# What fixes the phase operator of a spin, and which state of $N$ ions has the sharpest phase?

## Question

I am modelling a Ramsey clock with $N$ trapped $^{171}\mathrm{Yb}^+$ ions. I treat each ion as an ideal two-level system, so that the symmetric states form a spin $j=N/2$, and I want to describe the readout as a measurement of the phase conjugate to $J_z$. I am stuck on three points.

1. I tried to define an operator $E$, standing for $e^{i\phi}$, by the polar form $J_+=\sqrt{J_+J_-}\,E$. The square root has a zero eigenvalue, so I cannot divide by it. How much of $E$ is fixed?
2. A unitary $E$ has at most $2j+1$ eigenphases, but the phase that the clock accumulates is continuous. How is $E$ related to a measurement with continuous outcomes?
3. Which input state gives the smallest phase error? My guess is an eigenstate of $E$.

Could someone solve the smallest case that shows all this, with explicit matrices, and then say what carries over to general $N$?

## Answer

Take three ions, that is $j=3/2$ and four levels. Section 5 shows that this is the smallest number for which the best state differs from the uncorrelated state made by a $\pi/2$ pulse. The best state is not an eigenstate of $E$: its amplitudes follow half a period of a sine.

### Model and conventions

Each ion has a lower clock level $|g\rangle$ and an upper one $|e\rangle$, and no other property of the ion enters. Spin operators are dimensionless, $\mathbf J=\frac12\sum_i\boldsymbol\sigma_i$ with $\sigma_z|e\rangle=|e\rangle$. I label the symmetric states $|j,m\rangle$ by the number of excited ions, $n=j+m=0,\dots,N$, and use Condon–Shortley phases:

$$J_z|n\rangle=m|n\rangle,\qquad J_+|n\rangle=\sqrt{(N-n)(n+1)}\;|n+1\rangle .$$

The results rest on three premises.

- In the frame rotating with the local oscillator, free evolution for the Ramsey time $T$ is $U_\theta=e^{-i\theta J_z}$ with $\theta=2\pi\,\delta\nu\,T$. The detuning $\delta\nu$, ion frequency minus oscillator frequency, is constant and the same for all ions.
- There is no decoherence, and any state preparation and any measurement are allowed.
- There is a single interrogation, and beforehand $\theta$ is uniformly distributed on the circle.

A measurement returns an estimate $\phi$, with error $x=\phi-\theta$ reduced to $(-\pi,\pi]$. The figure of merit is the **Holevo variance**

$$V=\frac1{|s|^2}-1,\qquad s=\langle e^{ix}\rangle ,$$

where the average runs over outcomes and over $\theta$. If the error is confined to a small interval about zero, expanding $e^{ix}$ to second order gives $V\approx\langle x^2\rangle-\langle x\rangle^2$. Minimising $V$ means maximising $|s|$.

### 1. The polar form for three ions

In the basis $|0\rangle,|1\rangle,|2\rangle,|3\rangle$,

$$J_+=\begin{pmatrix}0&0&0&0\\ \sqrt3&0&0&0\\ 0&2&0&0\\ 0&0&\sqrt3&0\end{pmatrix},\qquad \sqrt{J_+J_-}=\begin{pmatrix}0&0&0&0\\ 0&\sqrt3&0&0\\ 0&0&2&0\\ 0&0&0&\sqrt3\end{pmatrix}.$$

Read $J_+=\sqrt{J_+J_-}\,E$ row by row. The lower three rows can be divided by $\sqrt3$, $2$ and $\sqrt3$, which fixes them as $(1,0,0,0)$, $(0,1,0,0)$ and $(0,0,1,0)$. The top row reads $0=0$, so the polar equation leaves the whole top row of $E$ free.

Now require $E$ to be unitary. Its top row must be a unit vector orthogonal to the other three, which leaves a single phase $\chi\in[0,2\pi)$:

$$E_\chi=\begin{pmatrix}0&0&0&e^{i\chi}\\ 1&0&0&0\\ 0&1&0&0\\ 0&0&1&0\end{pmatrix}=S+e^{i\chi}|0\rangle\langle3| ,\qquad S=\sum_{n=0}^{N-1}|n+1\rangle\langle n| .$$

The shift $S$ is the part fixed by $J_+$. The corner element $|0\rangle\langle 3|=|j,-j\rangle\langle j,j|$ closes the ladder into a ring.

To diagonalise $E_\chi$, introduce the phase states, written with Greek labels,

$$|\phi\rangle=\sum_{m=-j}^{j}e^{-im\phi}|j,m\rangle,\qquad \langle\phi|\phi\rangle=N+1,\qquad U_\theta|\phi\rangle=|\phi+\theta\rangle .$$

For half-integer $j$ the vector changes sign under $\phi\to\phi+2\pi$, while $|\phi\rangle\langle\phi|$ is periodic. Applying the matrix gives

$$E_\chi|\phi\rangle=e^{i\phi}|\phi\rangle+e^{-3i\phi/2}\left(e^{i\chi}-e^{4i\phi}\right)|0\rangle .$$

The last term vanishes when $e^{4i\phi}=e^{i\chi}$. There are therefore four equally spaced eigenphases,

$$\phi_k=\frac{\chi+2\pi k}{4},\qquad k=0,1,2,3 .$$

The eigenvectors $\frac12|\phi_k\rangle$ are orthonormal, because they belong to distinct eigenvalues of a unitary matrix. The Hermitian phase operator is

$$\Phi_\chi=\frac14\sum_k\phi_k|\phi_k\rangle\langle\phi_k|,\qquad E_\chi=e^{i\Phi_\chi}.$$

The free phase $\chi$ sets where the grid of four outcomes sits on the circle.

### 2. From four outcomes to a continuum

An operator that follows the accumulated phase should be multiplied by $e^{i\theta}$ under the free evolution. The shift does this, since it raises $m$ by one. The corner lowers $m$ by three and acquires $e^{-3i\theta}$ instead, so

$$U_\theta^\dagger E_\chi U_\theta=e^{i\theta}\left(S+e^{i(\chi-4\theta)}|0\rangle\langle3|\right). \tag{1}$$

This equals $e^{i\theta}E_\chi$ if and only if $\theta$ is a multiple of $\pi/2$, the spacing of the grid.

To remove the preferred grid, draw $\chi$ uniformly at random and then measure $E_\chi$. As $\chi$ runs through $[0,2\pi)$ and $k$ through its four values, $\phi_k$ covers the circle once, with $d\chi=4\,d\phi$. The operator belonging to an outcome in $d\phi$ is then

$$M(\phi)\,d\phi=\frac{d\chi}{2\pi}\,\frac14|\phi\rangle\langle\phi|=|\phi\rangle\langle\phi|\,\frac{d\phi}{2\pi}.$$

The matrix elements of $|\phi\rangle\langle\phi|$ are $e^{-i(m-m')\phi}$. Integrating them gives

$$\int_0^{2\pi}M(\phi)\,d\phi=\mathbb 1,\qquad \int_0^{2\pi}e^{i\phi}M(\phi)\,d\phi=S . \tag{2}$$

The first relation makes $M$ a positive operator-valued measure (POVM). It is covariant, meaning $U_\theta M(\phi)U_\theta^\dagger=M(\phi+\theta)$ for every $\theta$. The second relation answers your second question: the first moment of the covariant POVM is $E_\chi$ with the corner removed.

For an input $|\psi\rangle=\sum_nc_n|n\rangle$, the outcome density $\langle\psi|U_\theta^\dagger M(\phi)U_\theta|\psi\rangle$ depends on $\phi$ and $\theta$ through their difference $x$:

$$p(x)=\frac{|f(x)|^2}{2\pi},\qquad f(x)=\sum_nc_ne^{imx}.$$

By (2),

$$s=\langle\psi|S|\psi\rangle=\sum_{n=0}^{N-1}c_{n+1}^*c_n . \tag{3}$$

### 3. The best state of three ions

The triangle inequality gives $|s|\le\sum_n|c_{n+1}||c_n|$, with equality for real non-negative amplitudes, so it suffices to search among those. For them $s$ is the expectation value of $\frac12(S+S^\dagger)$, which cannot exceed half the largest eigenvalue of

$$S+S^\dagger=\begin{pmatrix}0&1&0&0\\ 1&0&1&0\\ 0&1&0&1\\ 0&0&1&0\end{pmatrix}.$$

This matrix commutes with the reflection $n\to3-n$, so the problem splits into two $2\times2$ blocks. Call the eigenvalue $\mu$.

- An even vector $(a,b,b,a)$ requires $b=\mu a$ and $a+b=\mu b$, hence $\mu^2-\mu-1=0$.
- An odd vector $(a,b,-b,-a)$ requires $b=\mu a$ and $a-b=\mu b$, hence $\mu^2+\mu-1=0$.

The four eigenvalues are $\pm\tau$ and $\pm1/\tau$, where $\tau=(1+\sqrt5)/2$. The largest is $\tau$, and its eigenvector is even with $b=\tau a$. All its components are positive, so it attains the bound:

$$|\psi_{\rm opt}\rangle=\frac{|0\rangle+\tau|1\rangle+\tau|2\rangle+|3\rangle}{\sqrt{5+\sqrt5}} .$$

The outer amplitudes are $a=$ 0.3717 and the inner ones are $b=$ 0.6015. Since $\tau/2=\cos(\pi/5)$,

$$s_{\max}=\cos\frac\pi5,\qquad V_{\min}=\frac4{\tau^2}-1=5-2\sqrt5=\tan^2\frac\pi5 . \tag{4}$$

For any normalised real even state, $f(x)=2a\cos\frac{3x}2+2b\cos\frac x2$, and the error density is

$$p(x)=\frac{1+2(2ab+b^2)\cos x+4ab\cos2x+2a^2\cos3x}{2\pi}. \tag{5}$$

For the optimum, the coefficients of the three cosines in the numerator are $\tau$, $2/\sqrt5$ and $(5-\sqrt5)/10$.

### 4. Comparison with other three-ion states

The *product* state has every ion in $(|g\rangle+|e\rangle)/\sqrt2$, as after the first Ramsey pulse. The *flat* state is your guess, the eigenvector of $E_0$ with eigenphase zero. The *GHZ* state superposes all ions down and all ions up. With the covariant POVM, equation (3) gives:

| State | Amplitudes proportional to | $s$, closed form | $s$ | $V$ |
|---|---|---|---|---|
| optimum | $(1,\tau,\tau,1)$ | $(1+\sqrt5)/4$ | 0.8090 | 0.5279 |
| product | $(1,\sqrt3,\sqrt3,1)$ | $(3+2\sqrt3)/8$ | 0.8080 | 0.5317 |
| flat | $(1,1,1,1)$ | $3/4$ | 0.7500 | 0.7778 |
| GHZ | $(1,0,0,1)$ | $0$ | $0$ | $\infty$ |

**Why the eigenstate loses.** Measure $E_\chi$ with a fixed $\chi$ on a real even state. By (1), the mean cosine of the error at a given $\theta$ is

$$\langle\cos x\rangle_\theta=2ab+b^2+a^2\cos(\chi-4\theta).$$

For the flat state this is $\frac34+\frac14\cos(\chi-4\theta)$. It equals $1$ when $\theta$ lies on the grid and falls to $\frac12$ midway between grid points. For the optimum it varies between 0.671 and 0.947.

The corner term averages to zero over $\theta$, so the four-outcome measurement has the same $s$ as the covariant POVM. What remains is the sum over the three links of an open ladder. Each end level takes part in one link and each inner level in two, and the optimum accordingly moves weight from the ends to the middle.

**Why the GHZ state fails.** Setting $b=0$ in (5) gives $p(x)=(1+\cos3x)/2\pi$. This density has period $2\pi/3$, so the measurement cannot distinguish $\theta$ from $\theta\pm2\pi/3$, and $s$ vanishes.

**The optimum is entangled.** A symmetric product state has all three ions in the same state $\alpha|g\rangle+\beta|e\rangle$, with amplitudes $(\alpha^3,\sqrt3\alpha^2\beta,\sqrt3\alpha\beta^2,\beta^3)$. The condition $|c_0|=|c_3|$ then forces $|c_1/c_0|=\sqrt3$, whereas the optimum has the ratio $\tau<\sqrt3$. Its squared overlap with the product state of the table is $(a+\sqrt3\,b)^2/2=$ 0.9991, and the Holevo variance of that product state is higher by 0.72 percent.

**The readout matters.** Keep the product state, but finish with a second $\pi/2$ pulse of fixed phase and count the excited ions, choosing the pulse so that this measures $J_x$. The count $r$ has probability

$$P(r|\theta)=\binom3r\left(\frac{1+\cos\theta}2\right)^r\left(\frac{1-\cos\theta}2\right)^{3-r}.$$

The averages of $e^{-i\theta}P(r|\theta)$ over $\theta$ are $-\frac{15}{64},-\frac3{64},\frac3{64},\frac{15}{64}$ for $r=0,1,2,3$. The best estimates align these four terms: $\phi=\pi$ for $r\le1$ and $\phi=0$ for $r\ge2$. They give $s=9/16$ and $V=$ 2.16. For three ions and a uniform prior, changing from this readout to the phase POVM therefore gains more than changing from the product state to the optimum.

**The optimum belongs to the figure of merit.** Using $\int_{-\pi}^{\pi}x^2\cos kx\,dx=4\pi(-1)^k/k^2$ for positive integers $k$, equation (5) gives the mean square error

$$\langle x^2\rangle=\frac{\pi^2}3-4(2ab+b^2)+2ab-\frac49a^2 .$$

This is 0.4396 rad² for $|\psi_{\rm opt}\rangle$ and 0.4353 rad² for the product state. The order of the two states is reversed, so "optimal" here means optimal for the Holevo variance.

### 5. General $N$

**Operator.** The diagonal matrix $\sqrt{J_+J_-}$ has entries $\sqrt{n(N-n+1)}$, whose single zero is at $n=0$. The row argument of section 1 then gives the unitary completion and its eigenphases:

$$E_\chi=S+e^{i\chi}|j,-j\rangle\langle j,j|,\qquad \phi_k=\frac{\chi+2\pi k}{2j+1},\qquad k=0,\dots,2j .$$

Averaging over $\chi$ gives $M(\phi)=|\phi\rangle\langle\phi|/2\pi$ as before, and (2) and (3) hold unchanged.

**State.** The eigenvalue equation of $S+S^\dagger$ is

$$c_{n-1}+c_{n+1}=\mu c_n,\qquad c_{-1}=c_{N+1}=0 .$$

The sequence $c_n=\sin q(n+1)$ satisfies the recurrence with $\mu=2\cos q$ and meets the lower boundary condition. The upper one requires $q=\pi l/(N+2)$. The values $l=1,\dots,N+1$ give $N+1$ distinct eigenvalues, which is the whole spectrum. The largest has $l=1$, and its components are all positive. The squared sines sum to $(N+2)/2=j+1$, so in terms of $j$ and $m$

$$\boxed{\;|\psi_{\rm opt}\rangle=\frac1{\sqrt{j+1}}\sum_{m=-j}^{j}\sin\frac{\pi(j+m+1)}{2j+2}\,|j,m\rangle,\qquad V_{\min}=\tan^2\frac{\pi}{2j+2}\;}$$

With $N=2j$, this means $N^2V_{\min}\to\pi^2$ as $N\to\infty$.

For $N=3$ the amplitude ratio is $\sin(2\pi/5)/\sin(\pi/5)=2\cos(\pi/5)=\tau$, and the variance is that of (4). For $N=1$ the amplitudes are $(1,1)/\sqrt2$, and for $N=2$ they are $(1,\sqrt2,1)/2$. Both coincide with the product amplitudes $c_n=2^{-N/2}\binom Nn^{1/2}$, which is why the smallest model needs three ions.

**No other measurement does better.** Take any POVM $\{M_r\}$ with estimates $\phi_r$, and put $B=\sum_re^{i\phi_r}M_r$, with an integral for continuous outcomes. Write any pure input, symmetric or not, as $\sum_nc_n|\psi_n\rangle$, where $|\psi_n\rangle$ is a normalised state with $n$ excited ions. The average over $\theta$ selects the terms in which $n$ rises by one:

$$s=\int_0^{2\pi}\frac{d\theta}{2\pi}\,e^{-i\theta}\langle\psi|U_\theta^\dagger BU_\theta|\psi\rangle=\sum_nc_{n+1}^*c_n\langle\psi_{n+1}|B|\psi_n\rangle . \tag{6}$$

For unit vectors $u$ and $v$, two applications of the Cauchy–Schwarz inequality give

$$|\langle u|B|v\rangle|\le\sum_r\sqrt{\langle u|M_r|u\rangle\langle v|M_r|v\rangle}\le1 .$$

Hence $|s|\le\sum_n|c_{n+1}||c_n|\le\cos[\pi/(N+2)]$. Mixed inputs obey the same bound, because $s$ is linear in the density matrix. Under the three premises, $V_{\min}$ is therefore the minimum over all states and all measurements.

In (6), the covariant POVM has $B=S$ and the unitary completion has $B=E_\chi$, so both have every link element equal to $1$. The three-ion counting readout has $B=\operatorname{sgn}J_x$, with link elements $\frac{\sqrt3}2,\frac12,\frac{\sqrt3}2$, and (6) reproduces $s=9/16$.

**The other states scale more slowly.** The flat state has $s=N/(N+1)$, so

$$V_{\rm flat}=\frac{2N+1}{N^2}.$$

The product state has

$$s_{\rm prod}=2^{-N}\sum_{n=0}^{N-1}\binom Nn\sqrt{\frac{N-n}{n+1}} .$$

To bound its variance, note that $p(x)$ is even for real amplitudes, so $s=\langle\cos x\rangle$. Integration by parts gives $s=-\int p'(x)\sin x\,dx$, and $|p'|\le|f||f'|/\pi$. Since $\int|f'|^2dx=2\pi\langle J_z^2\rangle$, the Cauchy–Schwarz inequality yields

$$s^2\le4\langle J_z^2\rangle\langle\sin^2x\rangle\le4\langle J_z^2\rangle(1-s^2).$$

The last step uses $\langle\cos^2x\rangle\ge s^2$. Thus $V\ge1/(4\langle J_z^2\rangle)$, and the product state, with $\langle J_z^2\rangle=N/4$, has $V_{\rm prod}\ge1/N$.

The optimal state pulls away from the other two as $N$ grows: its Holevo variance bends towards $\pi^2/N^2$, while the product state approaches its bound $1/N$ and the flat state approaches $2/N$. Up to three ions the product state lies on or barely above the optimal curve. All three states are read out with the covariant POVM; the curves are the closed forms drawn for continuous $N$, and the points are $V_{\rm prod}$ at the ion numbers of the table below.

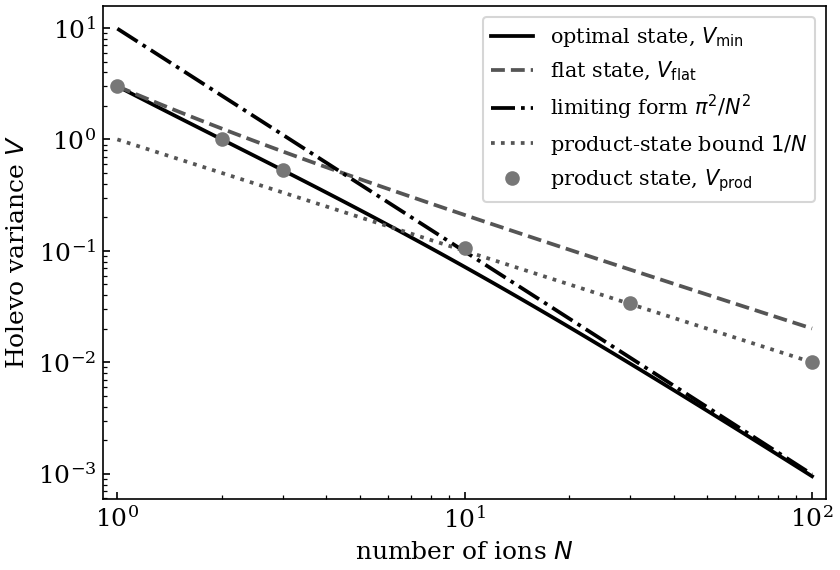

| $N$ | $V_{\rm flat}$ | $V_{\rm prod}$ | $V_{\min}$ | $\pi^2/N^2$ | $V_{\rm prod}/V_{\min}$ |
|---|---|---|---|---|---|
| 1 | 3.000 | 3.000 | 3.000 | 9.870 | 1.000 |
| 2 | 1.250 | 1.000 | 1.000 | 2.467 | 1.000 |
| 3 | 0.7778 | 0.5317 | 0.5279 | 1.097 | 1.007 |
| 10 | 0.2100 | 0.1069 | 0.07180 | 0.09870 | 1.489 |
| 30 | 0.06778 | 0.03393 | 0.009701 | 0.01097 | 3.498 |
| 100 | 0.02010 | 0.01005 | 9.492 × 10⁻⁴ | 9.870 × 10⁻⁴ | 10.59 |

The limiting form $\pi^2/N^2$ exceeds $V_{\min}$ by a factor of 2.08 for three ions and by a factor of 1.04 for 100 ions.

### 6. In frequency units

Assume a Ramsey time $T=$ 0.1 s for the model clock. One interrogation determines the detuning modulo $1/T=$ 10 Hz, and the uniform prior means that the detuning is spread evenly over an interval of that length. Define the frequency width of the estimate as

$$w=\frac{\sqrt V}{2\pi T}.$$

With the phase POVM, three ions give $w=$ 1.160 Hz in the product state and 1.156 Hz in the optimal state. For 100 ions the two widths are 0.160 Hz and 0.0490 Hz. The product state obeys $w\ge1/(2\pi T\sqrt N)$ at every $N$, while the optimal state has

$$w=\frac1{2\pi T}\tan\frac\pi{N+2}\simeq\frac1{2NT}\qquad(N\gg1).$$